\section{Spurious dynamical detuning in a two-orbital model}

\subsection{Model and conventions}

Two electrons in a spin singlet share one Kohn--Sham orbital $\varphi(\mathbf r,t)$ and have the density $n=2|\varphi|^2$. Hartree atomic units are used, and the electron charge is $-1$. The adiabatic exact-exchange approximation sets the exchange potential equal to minus one half of the instantaneous Hartree potential and omits correlation. In a uniform electric field $\mathcal E\cos\omega_d t$ along $z$ the orbital obeys
\begin{equation}
i\,\partial_t\varphi=\left[h+z\,\mathcal E\cos\omega_d t+\int\frac{|\varphi(\mathbf r',t)|^2}{|\mathbf r-\mathbf r'|}\,d^3r'\right]\varphi ,
\label{eq:ks}
\end{equation}
where $h$ contains the kinetic energy and the potential of fixed nuclei and is symmetric under inversion. We project Eq.~\eqref{eq:ks} on two real orthonormal orbitals, an even one $g$ and an odd one $e$. This is the smallest basis in which the density can change, since a single basis function leaves nothing but a phase free.

Let $(\rho|\rho')$ denote the Coulomb interaction of two distributions, the integral of $\rho(\mathbf r)\rho'(\mathbf r')/|\mathbf r-\mathbf r'|$. Parity removes $h_{ge}$, $z_{gg}$, $z_{ee}$, $(g^2|ge)$ and $(e^2|ge)$. The remaining two-electron integrals are
\begin{equation}
J_{gg}=(g^2|g^2),\quad J_{ee}=(e^2|e^2),\quad J_{ge}=(g^2|e^2),\quad K\equiv K_{ge}=(ge|ge).
\end{equation}
The field enters through $f(t)=\Omega\cos\omega_d t$, with $\Omega=d\,\mathcal E>0$ and $d=\langle g|z|e\rangle$. We define
\begin{equation}
\Delta=h_{ee}-h_{gg}+J_{ge}-J_{gg},\qquad L=J_{gg}+J_{ee}-2J_{ge},
\label{eq:par}
\end{equation}
and assume $\Delta>0$. The quantities $K$ and $L$ are the Coulomb products of $ge$ and of $g^2-e^2$ with themselves. We take both distributions to be nonzero, so that $K$ and $L$ are positive.

Write $\varphi=c_g g+c_e e$, with the orbital population $p=|c_e|^2=1-|c_g|^2$ and the relative phase $\theta=\arg c_g-\arg c_e$. The density is
\begin{equation}
n=2\left[(1-p)\,g^2+p\,e^2+x\,ge\right],\qquad x+iy=2\sqrt{p(1-p)}\,e^{i\theta},
\label{eq:dens}
\end{equation}
where $x$ and $y$ are real components of the Bloch vector. The coefficients obey $i\dot c=Fc$ with
\begin{equation}
F=\begin{pmatrix} h_{gg}+(1-p)J_{gg}+pJ_{ge} & Kx+f\\ Kx+f & h_{ee}+(1-p)J_{ge}+pJ_{ee}\end{pmatrix}.
\end{equation}
The diagonal elements differ by $\Delta+Lp$, so $\Delta$ is the Kohn--Sham gap at $p=0$. Separating moduli and phases gives
\begin{equation}
\dot p=(Kx+f)\,y=-\frac{\partial H}{\partial\theta},\qquad
\dot\theta=\Delta+Lp+(Kx+f)\frac{\partial x}{\partial p}=\frac{\partial H}{\partial p}.
\label{eq:eom}
\end{equation}
These are Hamilton's equations for
\begin{equation}
H=\Delta\,p+\tfrac{1}{2}Lp^2+\tfrac{1}{2}Kx^2+f(t)\,x ,
\label{eq:H}
\end{equation}
the energy per electron measured from that of the configuration $g^2$. Without the field every term is non-negative. The ground state is therefore $p=0$, and it is the initial state in all that follows.

\subsection{Population-dependent resonance}
\label{sec:avg}

Put $\theta=\omega_d t+\vartheta$, so that $H-\omega_d p$ generates the motion of $p$ and $\vartheta$. In this subsection we assume that $K$, $L$, $\Omega$ and $|\omega_d-\Delta|$ are small compared with $\Delta$. The state in the rotating frame then changes little during one period of the drive, and first-order averaging replaces the Hamiltonian by its mean over that period at fixed $p$ and $\vartheta$. This is the rotating-wave approximation, applied both to the field and to the term in $K$. The mean of $\cos^2\theta$ is $1/2$ and that of $\cos\omega_d t\cos\theta$ is $\frac{1}{2}\cos\vartheta$, which gives
\begin{equation}
\bar H=\delta\,p+\tfrac{1}{2}\gamma p^2+\Omega\sqrt{p(1-p)}\cos\vartheta,\qquad \delta=\Delta+K-\omega_d ,
\label{eq:Hbar}
\end{equation}
with
\begin{equation}
\gamma=L-2{K}=J_{gg}+J_{ee}-2J_{ge}-2K_{ge}.
\label{eq:gamma}
\end{equation}
We call Eq.~\eqref{eq:Hbar} the averaged model. If the field is switched off at population $p$, the dipole of this model oscillates at the frequency $\omega_d+\partial\bar H/\partial p$, that is,
\begin{equation}
\omega(p)=\omega(0)+\gamma p,\qquad \omega(0)=\Delta+K .
\label{eq:res}
\end{equation}
The shift has two sources. The Kohn--Sham gap grows by $Lp$, while the off-diagonal potential $Kx$ contributes $K(1-2p)$, which falls with the population difference. A field tuned to $\omega(0)$ is thus detuned by the population it transfers.

The averaged Hamiltonian is conserved, and it vanishes for the initial state. Using $\bar H=0$ to eliminate $\vartheta$ from $\dot p=\Omega\sqrt{p(1-p)}\sin\vartheta$, we obtain
\begin{equation}
\dot p^2=\Omega^2p(1-p)-p^2\left(\delta+\tfrac{1}{2}\gamma p\right)^2 .
\label{eq:pdot}
\end{equation}
For $\gamma=\delta=0$ the solution is $p=\sin^2(\Omega t/2)$, which identifies $\Omega$ as the Rabi frequency of a single electron.

Now let $\gamma\neq0$ and drive at $\omega_d=\omega(0)$. The right side of Eq.~\eqref{eq:pdot} becomes $p\,[\Omega^2(1-p)-\gamma^2p^3/4]$. The bracket decreases monotonically from $\Omega^2$ at $p=0$ to $-\gamma^2/4$ at $p=1$, so it has one simple zero between them. The population oscillates between zero and this value $p_m$, which solves
\begin{equation}
\gamma^2p_m^3=4\Omega^2(1-p_m).
\label{eq:cubic}
\end{equation}
The identity $\sinh3u=3\sinh u+4\sinh^3u$ gives the root as
\begin{equation}
p_m=\frac{4\Omega}{\sqrt3\,|\gamma|}\sinh\left[\frac{1}{3}\,\mathrm{arsinh}\,\frac{3\sqrt3\,|\gamma|}{4\Omega}\right].
\label{eq:root}
\end{equation}
It increases with $\Omega/|\gamma|$ and passes through $1/2$ at $\Omega=|\gamma|/4$. Since Eq.~\eqref{eq:cubic} can be written as $p_m=(2\Omega/|\gamma|)^{2/3}(1-p_m)^{1/3}$, the weak-field limit is
\begin{equation}
p_m\to\left(\frac{2\Omega}{|\gamma|}\right)^{2/3}\equiv C\,\Omega^{2/3}\qquad(\Omega\ll|\gamma|).
\label{eq:weak}
\end{equation}
In this limit the detuning at the turning point, $|\gamma|p_m$, exceeds $\Omega$ by the factor $(4|\gamma|/\Omega)^{1/3}$. Weakening the field therefore makes the detuning larger relative to the Rabi frequency.

The time dependence also has a closed form. The variable $s=1/p$ obeys $\dot s^2=\Omega^2(s^3-s^2)-\gamma^2/4$. With $s=1/p_m+v$ and $\sigma=\sqrt{3-2p_m}$ this reads
\begin{equation}
\dot v^2=\Omega^2v\left[v^2+\frac{3-p_m}{p_m}\,v+\frac{\sigma^2}{p_m^2}\right].
\end{equation}
The substitution $v=(\sigma/p_m)\cot^2(\xi/2)$ turns it into $\dot\xi^2=\nu^2(1-m\sin^2\xi)$, where
\begin{equation}
\nu=\Omega\sqrt{\frac{\sigma}{p_m}},\qquad m=\frac{1}{2}-\frac{3-p_m}{4\sigma}.
\end{equation}
Because $\xi=0$ at $t=0$, the angle $\xi$ is the Jacobi amplitude of $\nu t$ with parameter $m$ (the square of the modulus). Hence
\begin{equation}
p(t)=p_m\,\frac{1-\mathrm{cn}(\nu t|m)}{1+\sigma+(\sigma-1)\,\mathrm{cn}(\nu t|m)},\qquad T=\frac{4\,\mathcal K(m)}{\nu},
\label{eq:cn}
\end{equation}
where $T$ is the period of the population and $\mathcal K$ is the complete elliptic integral of the first kind. For $\gamma\to0$ we have $p_m\to1$, $\sigma\to1$ and $m\to0$, and the Rabi solution is recovered. For $\Omega\ll|\gamma|$ the parameter tends to $m_0=(2-\sqrt3)/4$, and
\begin{equation}
T\to\frac{2^{7/3}\,\mathcal K(m_0)}{3^{1/4}\,(|\gamma|\Omega^2)^{1/3}}=\frac{6.12}{(|\gamma|\Omega^2)^{1/3}} .
\label{eq:Tweak}
\end{equation}

No other fixed driving frequency restores a finite transfer in weak fields. For arbitrary $\delta$, Eq.~\eqref{eq:pdot} requires $|\delta+\gamma p/2|\le\Omega/\sqrt p$ at every population that is reached. Let $p_\delta$ be the largest of these, and apply the inequality at $p_\delta$ and at $p_\delta/4$. The triangle inequality eliminates $\delta$ and leaves $3|\gamma|p_\delta/8\le3\Omega/\sqrt{p_\delta}$, or
\begin{equation}
p_\delta\le4\left(\frac{\Omega}{|\gamma|}\right)^{2/3}.
\label{eq:bound}
\end{equation}

\subsection{The two-electron problem in the same basis}

The singlet space built from $g$ and $e$ is spanned by $|gg\rangle$, $(|ge\rangle+|eg\rangle)/\sqrt2$ and $|ee\rangle$. With energies measured from $2h_{gg}+J_{gg}$, the interacting Hamiltonian in this basis is
\begin{equation}
\hat H=\begin{pmatrix}0&\sqrt2 f&K\\ \sqrt2 f&\Delta+K&\sqrt2 f\\ K&\sqrt2 f&2\Delta+L\end{pmatrix}.
\label{eq:ci}
\end{equation}
It contains the same parameters as Eq.~\eqref{eq:H}. At $f=0$ the odd state has the energy $E_1=\Delta+K$, and the two even states have
\begin{equation}
\begin{aligned}
E_0&=\Delta+\tfrac{1}{2}L-\sqrt{\left(\Delta+\tfrac{1}{2}L\right)^2+K^2},\\
E_2&=\Delta+\tfrac{1}{2}L+\sqrt{\left(\Delta+\tfrac{1}{2}L\right)^2+K^2}.
\end{aligned}
\end{equation}
The ground state is $\cos\beta\,|gg\rangle-\sin\beta\,|ee\rangle$, with $\tan(2\beta)=K/(\Delta+L/2)$ and $0<\beta<\pi/4$. From $E_0+E_2=2\Delta+L$ it follows that
\begin{equation}
(E_2-E_1)-(E_1-E_0)=L-2{K}=\gamma .
\label{eq:anh}
\end{equation}
The slope of the resonance \eqref{eq:res} of the averaged model thus equals the anharmonicity of the two-electron ladder.

Drive this system from its ground state at $\omega_1=E_1-E_0$, with $\Omega$ small compared with $|\gamma|$ and with both level spacings. The upper transition is then off resonance by $\gamma$, and the rotating-wave approximation for the lower pair gives the population of the odd state as
\begin{equation}
P_1(t)=\sin^2\frac{\Omega_1t}{2},\qquad \Omega_1=\sqrt2\,(\cos\beta-\sin\beta)\,\Omega .
\label{eq:rabi}
\end{equation}
The density of any state of this space has the form of $n$ in Eq.~\eqref{eq:dens}, with $p$ equal to half the mean occupation of $e$. For the Rabi oscillation \eqref{eq:rabi},
\begin{equation}
p(t)=(1-P_1)\sin^2\beta+\tfrac{1}{2}P_1 ,
\end{equation}
which reaches $1/2$ however weak the field is. The functions $g^2$, $e^2$ and $ge$ are linearly independent, so a Kohn--Sham orbital in this basis must also reach $p=1/2$ if it is to reproduce the density. Equations~\eqref{eq:weak} and \eqref{eq:bound} show instead that the population of the averaged model vanishes with the field.

The detuning \eqref{eq:res} is therefore spurious. In the linear equation generated by $\hat H$ the transition frequencies do not depend on the state, and $\gamma$ isolates the lower transition, which is then driven to completion. In the averaged model the same $\gamma$ displaces the transition that is being driven. The periods scale differently as well, as $\Omega^{-1}$ for Eq.~\eqref{eq:rabi} and as $\Omega^{-2/3}$ for Eq.~\eqref{eq:Tweak}.

\subsection{Weak fields at finite interaction}
\label{sec:finite}

Equation~\eqref{eq:res} is of first order in the interaction, whereas the detuning $\gamma p_m$ goes to zero with the field. To take the limit $\Omega\to0$ at fixed $K$ and $L$, we return to Eq.~\eqref{eq:H} and treat its field-free motion without averaging. Set $D=\Delta+2{K}$ and $r=\Delta/D$. Linearizing Eq.~\eqref{eq:eom} about the ground state gives $\dot x=-\Delta\,y$ and $\dot y=Dx+2f$, so that
\begin{equation}
\ddot x+\omega_0^2x=-2\Delta\,f,\qquad \omega_0=\sqrt{\Delta D} .
\label{eq:lin}
\end{equation}
The pole of the linear response lies at $\omega_0$. It is below $\omega(0)$, since $\omega(0)^2-\omega_0^2=K^2$.

At $f=0$ the Hamiltonian is $H=Ap+Bp^2/2$, with
\begin{equation}
A=D\cos^2\theta+\Delta\sin^2\theta,\qquad B=(L-4K)\cos^2\theta+L\sin^2\theta .
\end{equation}
On an orbit of small energy $\varepsilon$ we have $p=\varepsilon/A-\tfrac{1}{2}B\varepsilon^2/A^3+O(\varepsilon^3)$. The action is $I=\langle p\rangle$, where the brackets denote the mean over $\theta$. The integral $\langle1/A\rangle=(D\Delta)^{-1/2}=1/\omega_0$ and its second derivatives with respect to $D$ and $\Delta$ give
\begin{equation}
\omega_0^3\left\langle\frac{\cos^2\theta}{A^3}\right\rangle=\frac{1+3r}{8},\qquad
\omega_0^3\left\langle\frac{\sin^2\theta}{A^3}\right\rangle=\frac{1+3/r}{8}.
\end{equation}
Inverting the series for $I(\varepsilon)$ yields $\varepsilon=\omega_0I+\gamma_*I^2/2+O(I^3)$. The frequency of the orbit is therefore $\omega_0+\gamma_*I+O(I^2)$, with
\begin{equation}
\gamma_*=\omega_0^3\left\langle\frac{B}{A^3}\right\rangle=\gamma+\frac{3K^2(2\Delta+L)}{2\omega_0^2}.
\label{eq:gstar}
\end{equation}

To lowest order the orbit is the ellipse $Dx^2+\Delta y^2=4\omega_0I$. In terms of the angle $\psi$ conjugate to $I$ it is $x=2r^{1/4}\sqrt I\cos\psi$, $y=2r^{-1/4}\sqrt I\sin\psi$. The population $p=(x^2+y^2)/4$ then oscillates between $r^{1/2}I$ and $r^{-1/2}I$, and its mean over a cycle is $\bar p=I\,\omega(0)/\omega_0$.

We now add the coupling $fx$, put $\psi=\omega_d t+\vartheta$ and average over the drive. This requires $\Omega$, $|\omega_0-\omega_d|$ and $|\gamma_*|I$ to be small compared with $\omega_0$, and the peak population to be small, $r^{-1/2}I\ll1$. The result is
\begin{equation}
\bar H_*=(\omega_0-\omega_d)\,I+\tfrac{1}{2}\gamma_*I^2+\Omega_*\sqrt I\cos\vartheta,\qquad \Omega_*=r^{1/4}\Omega .
\label{eq:Hstar}
\end{equation}
For $\omega_d=\omega_0$ and $\gamma_*\neq0$, the orbit $\bar H_*=0$ turns at $I_m=(2\Omega_*/|\gamma_*|)^{2/3}$. On this orbit the retained terms are of order $\Omega^{4/3}$, and the omitted terms, proportional to $I^3$ and $\Omega I^{3/2}$, are of order $\Omega^2$. The largest cycle-averaged population therefore obeys
\begin{equation}
\bar p_m\to C_*\,\Omega^{2/3},\qquad C_*=\frac{\omega(0)}{\omega_0}\left(\frac{2r^{1/4}}{|\gamma_*|}\right)^{2/3}\qquad(\Omega\to0).
\label{eq:weakstar}
\end{equation}
The exponent $2/3$ rests on two properties, a frequency that changes linearly with the action and a coupling proportional to $\sqrt I$. It holds for any Hamiltonian with one degree of freedom that has both and is driven from rest at its linear resonance. If $K$ and $L$ are multiplied by a factor $\lambda\to0$ at fixed $\Delta$, then $r$, $\omega_0/\omega(0)$ and $\gamma_*/\gamma$ tend to one, and Eq.~\eqref{eq:weakstar} reduces to Eq.~\eqref{eq:weak}.

At finite $K$ a drive at $\omega(0)$ leaves the constant detuning $\delta_*=\omega_0-\omega(0)$ in Eq.~\eqref{eq:Hstar}. For $|\delta_*|\ll\omega_0$ and $\Omega\to0$ the term linear in $I$ then dominates the quadratic one, and
\begin{equation}
\bar p_m\to\frac{\omega(0)}{\omega_0}\left(\frac{\Omega_*}{\delta_*}\right)^2 .
\label{eq:off}
\end{equation}
The two-thirds law thus requires the drive to be at the linear resonance of the equations being solved: $\omega(0)$ for the averaged model and $\omega_0$ for Eq.~\eqref{eq:H}.

\subsection{Minimal-basis hydrogen molecule}

Place two protons $a$ and $b$ at $z=\pm R/2$, with $R=1.4$ bohr. Each carries one normalized Gaussian, $\chi_{a,b}=(2\alpha/\pi)^{3/4}\exp(-\alpha|\mathbf r-\mathbf R_{a,b}|^2)$, with the assumed exponent $\alpha=0.4$ bohr$^{-2}$. All numbers below belong to this model. The overlap is $S=\exp(-\alpha R^2/2)$, and symmetry fixes the orbitals as
\begin{equation}
g=\frac{\chi_a+\chi_b}{\sqrt{2(1+S)}},\qquad e=\frac{\chi_a-\chi_b}{\sqrt{2(1-S)}} .
\end{equation}
By the Gaussian product theorem, $\chi_a^2$, $\chi_b^2$ and $\chi_a\chi_b/S$ are unit Gaussian charges of exponent $2\alpha$, centred on the two nuclei and on the midpoint. The potential of one such charge at distance $\ell$, and the interaction of two whose centres are $\ell$ apart, are
\begin{equation}
u_\ell=\frac{\mathrm{erf}(\sqrt{2\alpha}\,\ell)}{\ell},\qquad w_\ell=\frac{\mathrm{erf}(\sqrt{\alpha}\,\ell)}{\ell},
\end{equation}
with the limits $u_0=2\sqrt{2\alpha/\pi}$ and $w_0=2\sqrt{\alpha/\pi}$. Adding the kinetic energy to the attraction of both nuclei gives
\begin{equation}
h_{aa}=\tfrac32\alpha-u_0-u_R,\qquad h_{ab}=S\left[\tfrac12\alpha(3-\alpha R^2)-2u_{R/2}\right],
\end{equation}
and hence $h_{gg}=(h_{aa}+h_{ab})/(1+S)$ and $h_{ee}=(h_{aa}-h_{ab})/(1-S)$. Expanding $g^2$, $e^2$ and $ge$ in the three charges gives
\begin{equation}
\begin{aligned}
J_{gg,ee}&=\frac{(1+2S^2)w_0+w_R\pm4Sw_{R/2}}{2(1\pm S)^2}, &
J_{ge}&=\frac{(1-2S^2)w_0+w_R}{2(1-S^2)},\\
K&=\frac{w_0-w_R}{2(1-S^2)}, &
d&=\frac{R}{2\sqrt{1-S^2}},
\end{aligned}
\end{equation}
where the upper sign belongs to $J_{gg}$. The overlap is $S=0.676$ and the transition dipole is $d=0.950$ bohr. The energies, in hartree, are
\begin{equation}
\begin{aligned}
h_{gg}&=-1.1781, & h_{ee}&=-0.5041, & J_{gg}&=0.6658,\\
J_{ee}&=0.5673, & J_{ge}&=0.5759, & K&=0.1378,\\
\Delta&=0.5841, & L&=0.0813, & \gamma&=-0.1942.
\end{aligned}
\end{equation}
Here $\gamma$ is negative, so the resonance of the averaged model moves downward from $\omega(0)=0.7219$ hartree as $e$ is populated. The two-electron spacings are $E_1-E_0=0.7369$ hartree and $E_2-E_1=0.5427$ hartree, which differ by $\gamma$ as Eq.~\eqref{eq:anh} requires. The two-electron Rabi frequency is $\Omega_1=1.25\,\Omega$.

Table~\ref{tab:h2} evaluates the averaged model for four drive strengths, the weakest of which corresponds to $\mathcal E=0.542$ V/nm. All four lie below $|\gamma|/4=0.0485$ hartree, so in none of them does the orbital reach the population $1/2$ of the excited two-electron state. At the weakest drive, Eq.~\eqref{eq:bound} limits the population to $0.119$ for any choice of $\delta$.

The maximum population $p_m$ of the averaged model falls ever further below the two-electron value $1/2$ as the drive weakens, and on logarithmic axes it merges with the straight line $C\,\Omega^{2/3}$. The figure shows Eq.~\eqref{eq:root} and its limit \eqref{eq:weak} for a drive at $\omega(0)$, with $\gamma=-0.1942$ hartree. The two-electron line is the peak of the Rabi oscillation at $\omega_1$, which is independent of the field for $\Omega\ll|\gamma|$.

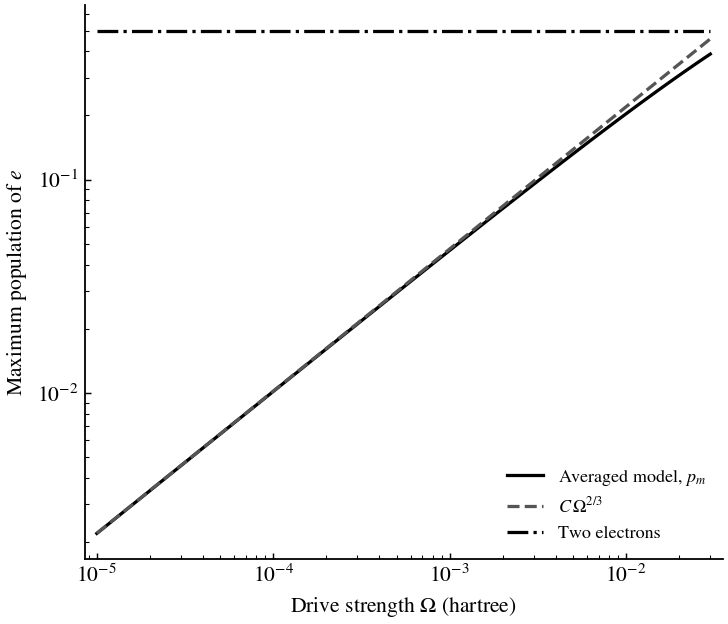

\begin{table}[h]
\centering
\caption{Averaged model of the hydrogen molecule driven at $\omega(0)$: maximum population from Eq.~\eqref{eq:root}, its weak-field form \eqref{eq:weak} and the period from Eq.~\eqref{eq:cn}. The last column is the period $T_{\mathrm R}$ of the two-electron oscillation \eqref{eq:rabi}, driven at $\omega_1$.}
\label{tab:h2}
\begin{tabular}{ccccc}
\hline
$\Omega$ (hartree) & $p_m$ & $C\,\Omega^{2/3}$ & $T$ (fs) & $T_{\mathrm R}$ (fs)\\
\hline
0.001 & 0.0466 & 0.0473 & 25.6 & 121\\
0.003 & 0.0952 & 0.0985 & 12.3 & 40.4\\
0.01 & 0.204 & 0.220 & 5.50 & 12.1\\
0.03 & 0.388 & 0.457 & 2.63 & 4.04\\
\hline
\end{tabular}
\end{table}

The model has $K/\Delta=0.236$, and Sec.~\ref{sec:finite} gives the effect of this finite ratio on the first-order results of Sec.~\ref{sec:avg}. The linear resonance lies at $\omega_0=0.7086$ hartree, the coupling is $\Omega_*=0.908\,\Omega$, and the slope is $\gamma_*=-0.1233$ hartree, of the same sign as $\gamma$ and smaller in magnitude. With $\Omega$ in hartree, the weak-field coefficients are $C=4.73$ and $C_*=6.12$. Their ratio $C_*/C=1.293$ falls to $1.026$ for $\lambda=0.1$ and to $1.003$ for $\lambda=0.01$.

At $\Omega=0.001$ hartree the limiting law \eqref{eq:weakstar} gives $\bar p_m=0.0612$ for a drive at $\omega_0$. For a drive at $\omega(0)$, where $\delta_*=-0.0133$ hartree, Eq.~\eqref{eq:off} gives $0.00477$. The finite interaction thus shifts the resonance and changes the coefficient of the two-thirds law, while leaving its exponent unchanged. On resonance the adiabatic population vanishes as $\Omega^{2/3}$, whereas the two-electron solution in the same basis reaches $p=1/2$ in every Rabi cycle.